**Singularities of the Fermi–Dirac integrals and the Taylor series about the band edge**

**Definitions and result**

For j > −1 the normalised Fermi–Dirac integral is

F_j(η) = [1/Γ(j+1)] ∫₀^∞ x^j f(η−x) dx, with f(u) = 1/(1+e^(−u)).

Here η is the Fermi level measured from the band edge in units of k_B T. For j ≤ −1 the function is defined by differentiation,

F_j(η) = d^m F_{j+m}(η)/dη^m, with m an integer such that j+m > −1.

Step 1 shows that the choice of m does not matter. The Dirichlet eta function is written D(s). It equals Σ_{n≥1} (−1)^(n−1) n^(−s) for Re s > 0, and its continuation to all s is D(s) = (1−2^(1−s)) ζ(s), with D(1) = ln 2. Complex powers take their principal values, with the cut along the negative real axis. The index j is real in the results and is made complex in Step 2 to continue them.

Two statements will be derived:

(A) For every real j, F_j(η) = Σ_{k≥0} D(j+1−k) η^k/k!, with radius of convergence π.

(B) For every real j < −1 and |Im η| < π, F_j(η) = −Γ(−j) Σ_k [(2k−1)πi − η]^j, where k runs over all integers.

**Step 1. Analyticity and the derivative rule**

The function f(u) has poles where e^(−u) = −1, that is, at u = (2k−1)πi. With u = η−x and x ≥ 0, no pole is met while |Im η| < π. On a compact part of this strip |f(η−x)| ≤ C e^(−x) for some constant C. The integral therefore converges uniformly there, and F_j is analytic in the strip.

Let Re j > 0. Since ∂f(η−x)/∂η = −∂f(η−x)/∂x, integration by parts gives

dF_j/dη = −[1/Γ(j+1)] [x^j f(η−x)]₀^∞ + [j/Γ(j+1)] ∫₀^∞ x^(j−1) f(η−x) dx.

The boundary term vanishes at both ends, and j/Γ(j+1) = 1/Γ(j). Hence

dF_j/dη = F_{j−1}.

Raising m by one in the definition for j ≤ −1 thus leaves F_j unchanged, and the derivative rule holds for all j.

**Step 2. Values at the band edge**

Let Re j > −1 and η = 0. For x > 0,

f(−x) = 1/(1+e^x) = Σ_{n≥1} (−1)^(n−1) e^(−nx).

The terms alternate in sign and decrease in magnitude, so each partial sum lies between 0 and e^(−x). The integrable function x^(Re j) e^(−x) then dominates the integrand, and dominated convergence permits integration term by term:

F_j(0) = Σ_{n≥1} (−1)^(n−1) n^(−j−1) = D(j+1).

To reach lower indices, fix m and consider the mth derivative of F_{j+m} at η = 0. The integral defining F_{j+m} is analytic in both j and η for Re j > −1−m and |Im η| < π, so this derivative is analytic in j. It equals D(j+1) for Re j > −1. Because D is entire, the identity theorem extends the equality to Re j > −1−m. As m is arbitrary,

F_j(0) = D(j+1) for every j.

**Step 3. The Taylor series**

Applying the derivative rule k times gives

d^k F_j/dη^k at η = 0 = F_{j−k}(0) = D(j+1−k).

These are the coefficients in (A). The disc |η| < π lies inside the strip of analyticity, so the series converges to F_j at least in that disc. It remains to show that the radius is no larger.

**Step 4. The sum over poles**

Write a_k = (2k−1)πi. The partial-fraction expansion of the hyperbolic tangent gives

f(u) = 1/2 + (1/2) tanh(u/2) = 1/2 + Σ_{k≥1} 2u/[u² + (2k−1)²π²].

Each term of the sum is 1/(u−a_k) + 1/(u+a_k), and −a_k = a_{1−k}. The series converges uniformly on compact sets free of poles, so it may be differentiated term by term. For m ≥ 1,

f^(m)(u) = (−1)^m m! Σ_k (u−a_k)^(−m−1),

where k runs over all integers and the sum converges absolutely.

Now let j < −1 and choose m with p = j+m > −1, which implies m ≥ 1. Differentiating the integral for F_p m times yields

F_j(η) = [1/Γ(p+1)] ∫₀^∞ x^p f^(m)(η−x) dx.

Set b_k = a_k − η. Then (η−x−a_k)^(−m−1) = (−1)^(m+1) (x+b_k)^(−m−1), and the integral needed is

∫₀^∞ x^p (x+b)^(−m−1) dx = b^(p−m) Γ(p+1) Γ(m−p)/m!.

For b > 0 this follows from x = bt and the beta integral, whose conditions p > −1 and m−p = −j > 0 are met. Both sides are analytic in b away from the negative real axis and zero, so the formula holds there too. Every b_k qualifies, since Im b_k ≠ 0 in the strip.

Sum and integral may be interchanged for the following reason. At fixed η the arguments of the b_k tend to ±π/2 as k → ±∞, so |arg b_k| ≤ θ for some θ < π. This gives |x+b_k| ≥ cos(θ/2) (x+|b_k|). The integral of the absolute value of term k is then at most a constant times |b_k|^j, and the sum of |b_k|^j converges because j < −1.

Collecting factors, term k contributes

(−1)^m m! · (−1)^(m+1) · b_k^j Γ(−j)/m! = −Γ(−j) b_k^j.

Summation over k proves (B). The derivation covers integer and non-integer j < −1 alike.

**Step 5. Singularities and radius of convergence**

For j < −1, separate the terms k = 1 and k = 0:

F_j(η) = −Γ(−j) [(πi−η)^j + (−πi−η)^j] + R_j(η).

The remaining terms have |a_k| ≥ 3π. On any disc |η| ≤ r < 3π they are analytic and bounded in magnitude by (|a_k|−r)^j, which is summable. Hence R_j is analytic in |η| < 3π. Since j is negative, F_j diverges as η → πi or η → −πi from inside the strip. Its Taylor series therefore has radius π.

For j ≥ −1, choose an integer m with j−m < −1. If the series of F_j had a radius above π, its mth derivative F_{j−m} would have the same larger radius, which contradicts the result just found. This completes (A).

The type of singularity follows by integration. For non-integer j,

d/dη {−Γ(−j)(πi−η)^j} = −Γ(1−j)(πi−η)^(j−1),

which is the same expression with j lowered by one. Integrating the separated form therefore preserves it, up to functions analytic in |η| < 3π. For every non-integer j the singular part at πi is thus −Γ(−j)(πi−η)^j, a branch point. For j = −1 the function f has a simple pole there with residue 1. Repeated integration then gives the singular part (η−πi)^j ln(η−πi)/j! for j = 0, 1, 2, …. Complex conjugation gives the behaviour at −πi.

**Step 6. Size of the coefficients and truncation error**

Put η = 0 in (B), replace j by j−k with k > j+1, and pair conjugate terms. Since (iy)^q + (−iy)^q = 2y^q cos(πq/2) for y > 0,

D(j+1−k) = −2Γ(k−j) cos[π(k−j)/2] π^(j−k) λ(k−j),

where λ(s) = Σ_{l≥1} (2l−1)^(−s) = (1−2^(−s)) ζ(s).

For j = −1/2 write c_k = D(1/2−k)/k!. The cosine then has magnitude 1/√2 for every k, so for k ≥ 1

|c_k| = √2 Γ(k+1/2) π^(−k−1/2) λ(k+1/2)/k!.

Consequently

|c_{k+1}|/|c_k| = (1/π) · [(k+1/2)/(k+1)] · [λ(k+3/2)/λ(k+1/2)] < 1/π,

because λ decreases with its argument. Comparison with a geometric series bounds the error after the term of degree K ≥ 0:

|F_{−1/2}(η) − Σ_{k=0}^K c_k η^k| ≤ |c_{K+1}| |η|^(K+1)/(1−|η|/π), for |η| < π.

**Numerical illustration: subband onset in a silicon nanowire model**

Consider one parabolic subband with edge E₁ in a long wire at T = 77 K. The model assumes an effective mass of 0.2 electron masses along the wire and a total degeneracy g = 4, counting spin and valleys. The electrons are in equilibrium with Fermi level E_F, and other subbands are left out of the model.

The number of electrons per unit length is

n = g ∫_{−∞}^{∞} (dq/2π) f(η − ħ²q²/(2m k_B T)), with η = (E_F−E₁)/(k_B T).

Substituting x = ħ²q²/(2m k_B T) and using Γ(1/2) = √π gives

n = N₁ F_{−1/2}(η), with N₁ = g [m k_B T/(2πħ²)]^(1/2).

Here k_B T = 6.64 meV and N₁ = 2.11 × 10⁶ cm⁻¹. By (A), the expansion about the onset converges for |E_F−E₁| < πk_B T = 20.8 meV.

Let the Fermi level lie 5 meV above the subband edge, so that η = 0.754. The coefficients through fourth degree are

c₀ = 0.6049
c₁ = 0.3801
c₂ = 0.05934
c₃ = −0.01464
c₄ = −0.004002

Their polynomial gives F_{−1/2}(η) ≈ 0.9175, with an error of at most 3.6 × 10⁻⁴ by Step 6. The linear electron density is therefore

n ≈ 1.93 × 10⁶ cm⁻¹.

At the onset itself, the derivative rule gives dn/dE_F = N₁ F_{−3/2}(0)/(k_B T) = N₁ D(−1/2)/(k_B T) = 1.21 × 10⁵ cm⁻¹ meV⁻¹ at fixed T and E₁. The density and its slope are thus finite at the subband edge, while the singularities that limit the series lie at the complex energies E_F = E₁ ± iπk_B T.

The linear electron density n is plotted against E_F−E₁ for T = 77 K, an effective mass of 0.2 electron masses and g = 4, from the full integral and from the Taylor polynomials of degrees 4 and 12. The full curve passes smoothly through both limits of convergence, E_F−E₁ = ±πk_B T. Near the upper limit the polynomial of degree 12 is the closer of the two, but at the right-hand end of the plot it is farther from the full curve than the one of degree 4.

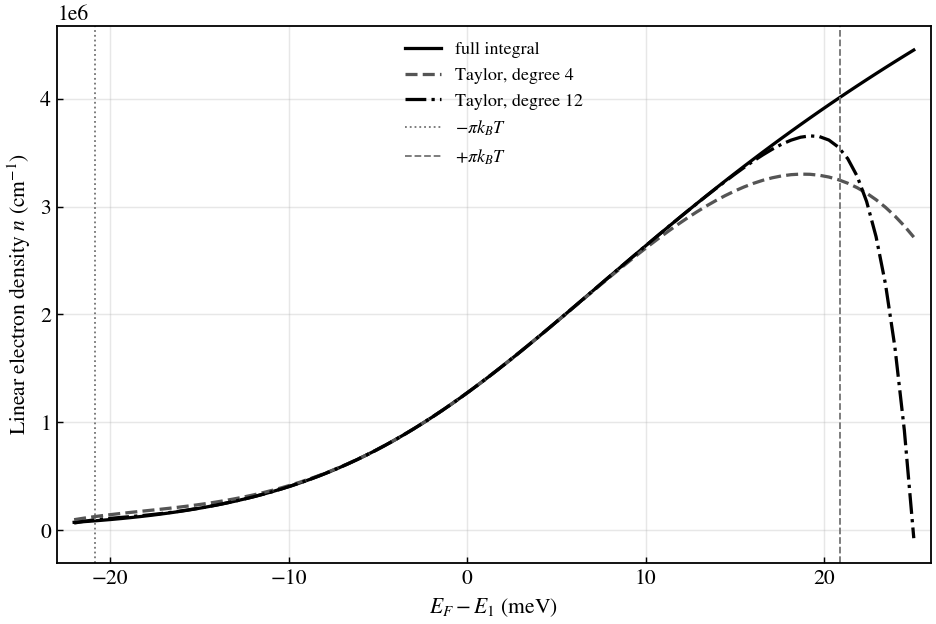

